# Why may I integrate a series term by term beyond its radius of convergence?

I want the fraction of N₂ molecules whose translational energy exceeds $E_0$ = 1 eV at $T$ = 1000 K. A substitution turns the tail of the Maxwell distribution into a prefactor times

$$\int_0^\infty e^{-xt}\sqrt{1+t}\,dt,\qquad x=\frac{E_0}{k_BT}.$$

If I expand the square root and integrate term by term, I get a series in $1/x$. But the binomial series diverges for $t>1$, and the integral runs to infinity. What justifies this step, and how large is the error after $N$ terms?

---

## Answer

The justification is **Watson's lemma**. Its proof integrates a *finite* number of terms and bounds the remainder, so it does not require either series to converge. I will prove the lemma, derive an error bound, find the best place to stop in a simple example, and then evaluate your fraction.

### 1. Premises and statement

Let $x$ be real and positive, and let $f$ be a real function on $(0,\infty)$. Fix $\lambda>0$ and $\mu>0$, and define the positive, increasing exponents

$$s_n=\frac{n+\lambda}{\mu},\qquad n=0,1,2,\dots$$

There are three premises.

**(P1) Local integrability.** The function $f$ is absolutely integrable on every closed, bounded interval within $(0,\infty)$.

**(P2) Expansion at the origin.** As $t\to0^+$,

$$f(t)\sim\sum_{n=0}^\infty a_n\,t^{(n+\lambda-\mu)/\mu}=\sum_{n=0}^\infty a_n\,t^{s_n-1}.$$

This means that for each $N\ge0$ there are constants $C_N$ and $\delta_N>0$ such that the remainder

$$r_N(t)=f(t)-\sum_{n=0}^{N-1}a_nt^{s_n-1}$$

obeys $|r_N(t)|\le C_N\,t^{s_N-1}$ for $0<t\le\delta_N$. An empty sum is zero.

**(P3) At most exponential growth.** There are constants $K$, $t_1>0$ and $b\ge0$ such that $|f(t)|\le Ke^{bt}$ for $t\ge t_1$.

The lemma states that, as $x\to+\infty$,

$$\boxed{\,I(x)=\int_0^\infty e^{-xt}f(t)\,dt\;\sim\;\sum_{n=0}^\infty a_n\,\Gamma\!\left(\frac{n+\lambda}{\mu}\right)x^{-(n+\lambda)/\mu}\,}$$

in the sense of Poincaré. That is, for each fixed $N$ the error

$$R_N(x)=I(x)-\sum_{n=0}^{N-1}a_n\Gamma(s_n)\,x^{-s_n}$$

satisfies $|R_N(x)|\le D_N\,x^{-s_N}$ for all sufficiently large $x$, with $D_N$ independent of $x$.

### 2. Proof

**Step 1: the integral exists.** Near the origin, (P2) with $N=0$ gives $|f|\le C_0t^{s_0-1}$, which is integrable because $s_0>0$. For $t\ge t_1$, (P3) bounds the modulus of the integrand by $Ke^{-(x-b)t}$, which is integrable for $x>b$. Any interval left between these two regions is covered by (P1). Hence $I(x)$ converges absolutely for $x>b$.

**Step 2: integrate one power.** For $s>0$, the substitution $u=xt$ and Euler's integral for the gamma function give

$$\int_0^\infty e^{-xt}t^{s-1}\,dt=x^{-s}\int_0^\infty e^{-u}u^{s-1}\,du=\Gamma(s)\,x^{-s}.\tag{1}$$

**Step 3: subtract $N$ terms.** A finite sum may be integrated term by term, by linearity. Applying (1) to each term in the definition of $r_N$ yields

$$R_N(x)=\int_0^\infty e^{-xt}\,r_N(t)\,dt.\tag{2}$$

Now hold $N$ fixed, write $\delta=\delta_N$, and split this integral at $t=\delta$.

**Step 4: bound the near part.** On $(0,\delta]$ the bound in (P2) applies. The bounding integrand is positive, so extending its range to infinity increases the integral:

$$\left|\int_0^\delta e^{-xt}r_N\,dt\right|\le C_N\int_0^\infty e^{-xt}t^{s_N-1}\,dt=C_N\,\Gamma(s_N)\,x^{-s_N}.$$

**Step 5: bound the far part.** Put $x_0=b+1$ and define

$$M_N=\int_\delta^\infty e^{-x_0t}\,|r_N(t)|\,dt.$$

This number is finite: the contribution of $f$ converges by (P1) and (P3), and that of each subtracted power converges by (1). For $x\ge x_0$ and $t\ge\delta$,

$$e^{-xt}=e^{-(x-x_0)t}\,e^{-x_0t}\le e^{-(x-x_0)\delta}\,e^{-x_0t},$$

and therefore

$$\left|\int_\delta^\infty e^{-xt}r_N\,dt\right|\le M_N\,e^{x_0\delta}\,e^{-x\delta}.$$

**Step 6: compare the exponential with a power.** The derivative of $x^se^{-x\delta}$ is $(s/x-\delta)\,x^se^{-x\delta}$, so this function has its maximum at $x=s/\delta$. Thus

$$e^{-x\delta}\le\left(\frac{s}{e\delta}\right)^{s}x^{-s}.$$

Taking $s=s_N$ and adding the two parts gives, for $x\ge x_0$,

$$|R_N(x)|\le\left[C_N\,\Gamma(s_N)+M_N\,e^{x_0\delta}\left(\frac{s_N}{e\delta}\right)^{s_N}\right]x^{-s_N}.$$

The bracket does not depend on $x$ and serves as $D_N$. This proves the lemma.

Step 5 answers your first question. The whole range $t>\delta$, including any part where the series for $f$ diverges, contributes to the error an amount that falls faster than every power of $1/x$ at fixed $N$.

### 3. When the first omitted term bounds the error

Add a further premise for a chosen $N$ with $a_N\ne0$.

**(P4)** For all $t>0$, the remainder has the form $r_N(t)=\theta(t)\,a_Nt^{s_N-1}$ with $0<\theta(t)<1$.

Then $|f|$ is bounded by a finite sum of powers, so (2) holds for every $x>0$. The integral in (2) is $a_N$ times the integral of $\theta$ with the positive weight $e^{-xt}t^{s_N-1}$, whose total is given by (1). Hence

$$R_N(x)=\Theta\,a_N\Gamma(s_N)\,x^{-s_N},\qquad 0<\Theta<1,\tag{3}$$

where $\Theta$ is the weighted mean of $\theta$. Under (P4), **the error has the sign of the first omitted term and is smaller in magnitude.**

### 4. Where to stop: the exponential integral

Define $E_1(x)=\int_x^\infty e^{-u}\,du/u$. The substitution $u=x(1+t)$ gives

$$e^xE_1(x)=\int_0^\infty\frac{e^{-xt}}{1+t}\,dt.$$

The finite geometric sum

$$\frac1{1+t}=\sum_{n=0}^{N-1}(-t)^n+\frac{(-t)^N}{1+t}$$

holds for all $t\ge0$. All four premises are met, with $\lambda=\mu=1$, $a_n=(-1)^n$, $b=0$ and $\theta=1/(1+t)$. Since $\Gamma(n+1)=n!$, the lemma and (3) give

$$e^xE_1(x)\sim\sum_{n=0}^\infty\frac{(-1)^n\,n!}{x^{n+1}},\qquad |R_N|<B_N=\frac{N!}{x^{N+1}}.$$

The ratio $B_{N+1}/B_N=(N+1)/x$ grows without limit, so the series diverges for every $x$. The terms shrink while $N+1<x$, and the bound is least at $N=\lfloor x\rfloor$. For large integer $x$, Stirling's formula gives this least bound as $\sqrt{2\pi/x}\;e^{-x}$ to leading order.

The minimum of the error itself can be located too. From (2),

$$|R_N|=\int_0^\infty\frac{e^{-xt}\,t^N}{1+t}\,dt.$$

Adding two consecutive errors cancels the denominator, so $|R_N|+|R_{N+1}|=B_N$. Subtracting this relation from the same one at $N+1$ gives

$$|R_{N+2}|-|R_N|=B_{N+1}-B_N=B_N\left(\frac{N+1}{x}-1\right).$$

Two more terms therefore improve the sum if $N<x-1$, and two fewer improve it if $N>x+1$. The best truncation satisfies $|N-x|\le1$.

The weight $e^{-xt}t^N$ in the error integral peaks at $t=N/x$. The best truncation thus comes where this peak reaches $t=1$, the radius of convergence of the geometric series.

### 5. The fraction of N₂ molecules above the threshold

Treat the nitrogen as a classical ideal gas in equilibrium, and measure the translational energy $E=mv^2/2$ of a molecule of mass $m$ in the rest frame of the gas. Maxwell's speed distribution is proportional to $v^2e^{-E/k_BT}\,dv$. In the variable $u=E/k_BT$ it becomes proportional to $\sqrt u\,e^{-u}\,du$, whose integral is $\Gamma(3/2)=\sqrt\pi/2$. The mass cancels on normalising, and the fraction above $E_0$ is

$$P=\frac2{\sqrt\pi}\int_x^\infty\sqrt u\,e^{-u}\,du.$$

Substituting $u=x(1+t)$ gives $P=P_0\,G$, with

$$P_0=2\sqrt{\frac x\pi}\,e^{-x},\qquad G=x\int_0^\infty e^{-xt}\sqrt{1+t}\,dt.$$

The function $\sqrt{1+t}$ is continuous and bounded by $e^{t/2}$, so (P1) and (P3) hold. Taylor's theorem with Lagrange's remainder gives, for every $t>0$ and $N\ge1$,

$$\sqrt{1+t}=\sum_{n=0}^{N-1}\binom{1/2}{n}t^n+\binom{1/2}{N}t^N(1+\xi)^{1/2-N},\qquad 0<\xi<t.$$

The factor $(1+\xi)^{1/2-N}$ lies between 0 and 1. This establishes (P2) with $\lambda=\mu=1$, and (P4) for every $N\ge1$. The lemma then yields

$$G\sim\sum_{n=0}^\infty c_n=1+\frac1{2x}-\frac1{4x^2}+\frac3{8x^3}-\frac{15}{16x^4}+\cdots,\qquad c_n=\binom{1/2}{n}\frac{n!}{x^n}.$$

Write $S_N=c_0+\dots+c_{N-1}$. By (3), the error $G-S_N$ lies between $0$ and $c_N$. Because $c_{n+1}/c_n=(\tfrac12-n)/x$, this series also diverges, and for $x>\tfrac12$ its smallest term has the index $n=\lfloor x+\tfrac32\rfloor$.

For comparison, one integration by parts in $P$, followed by $u=w^2$, gives the closed form

$$P=P_0+\operatorname{erfc}\sqrt x,\qquad \operatorname{erfc}z=\frac2{\sqrt\pi}\int_z^\infty e^{-w^2}\,dw.$$

With $E_0$ = 1 eV and $T$ = 1000 K, we have $x$ = 11.605 and $P_0$ = 3.5074 × 10⁻⁵. The smallest term has the index 13. The errors in the table use $G=P/P_0$ from the closed form.

| Terms kept, $N$ | Estimate $P_0S_N$ | Error $G-S_N$ | First omitted term $c_N$ |
|---|---|---|---|
| 1 | 3.50744 × 10⁻⁵ | 0.0414 | 0.0431 |
| 2 | 3.65857 × 10⁻⁵ | −0.00166 | −0.00186 |
| 3 | 3.65205 × 10⁻⁵ | 2.00 × 10⁻⁴ | 2.40 × 10⁻⁴ |
| 4 | 3.65290 × 10⁻⁵ | −4.03 × 10⁻⁵ | −5.17 × 10⁻⁵ |
| 13 | 3.65275 × 10⁻⁵ | 2.74 × 10⁻⁷ | 5.58 × 10⁻⁷ |
| 30 | 3.65810 × 10⁻⁵ | −0.00153 | −0.00531 |
| 40 | 0.00196711 | −55.0 | −239 |

In each row the error has the sign of the first omitted term and a smaller magnitude. The leading term falls short of $P$ by 4.0 %, while the sum of 40 terms is more than ten times too large.

The plot below shows the error $|G-S_N|$ and its bound $|c_N|$ at $x$ = 11.605, drawn as smooth curves through their values at integer $N$. The error stays just below the bound and falls with it to about 2.7 × 10⁻⁷ near the smallest term, $N$ = 13. Beyond that point both grow, so further terms only make the estimate worse.

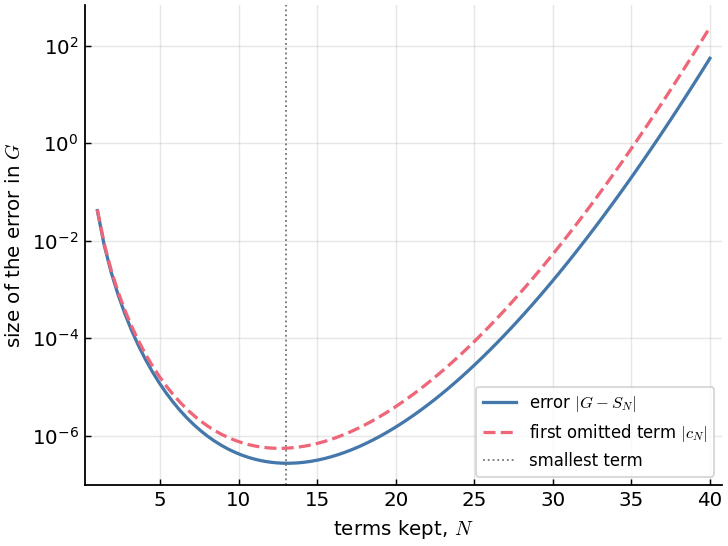

Since $c_3>0$ and $c_4<0$, the sums of three and four terms enclose the answer: $P_0S_3<P<P_0S_4$. The fraction of N₂ molecules above the threshold therefore lies between 3.6521 × 10⁻⁵ and 3.6529 × 10⁻⁵, in agreement with the closed-form value **$P$ = 3.6528 × 10⁻⁵**.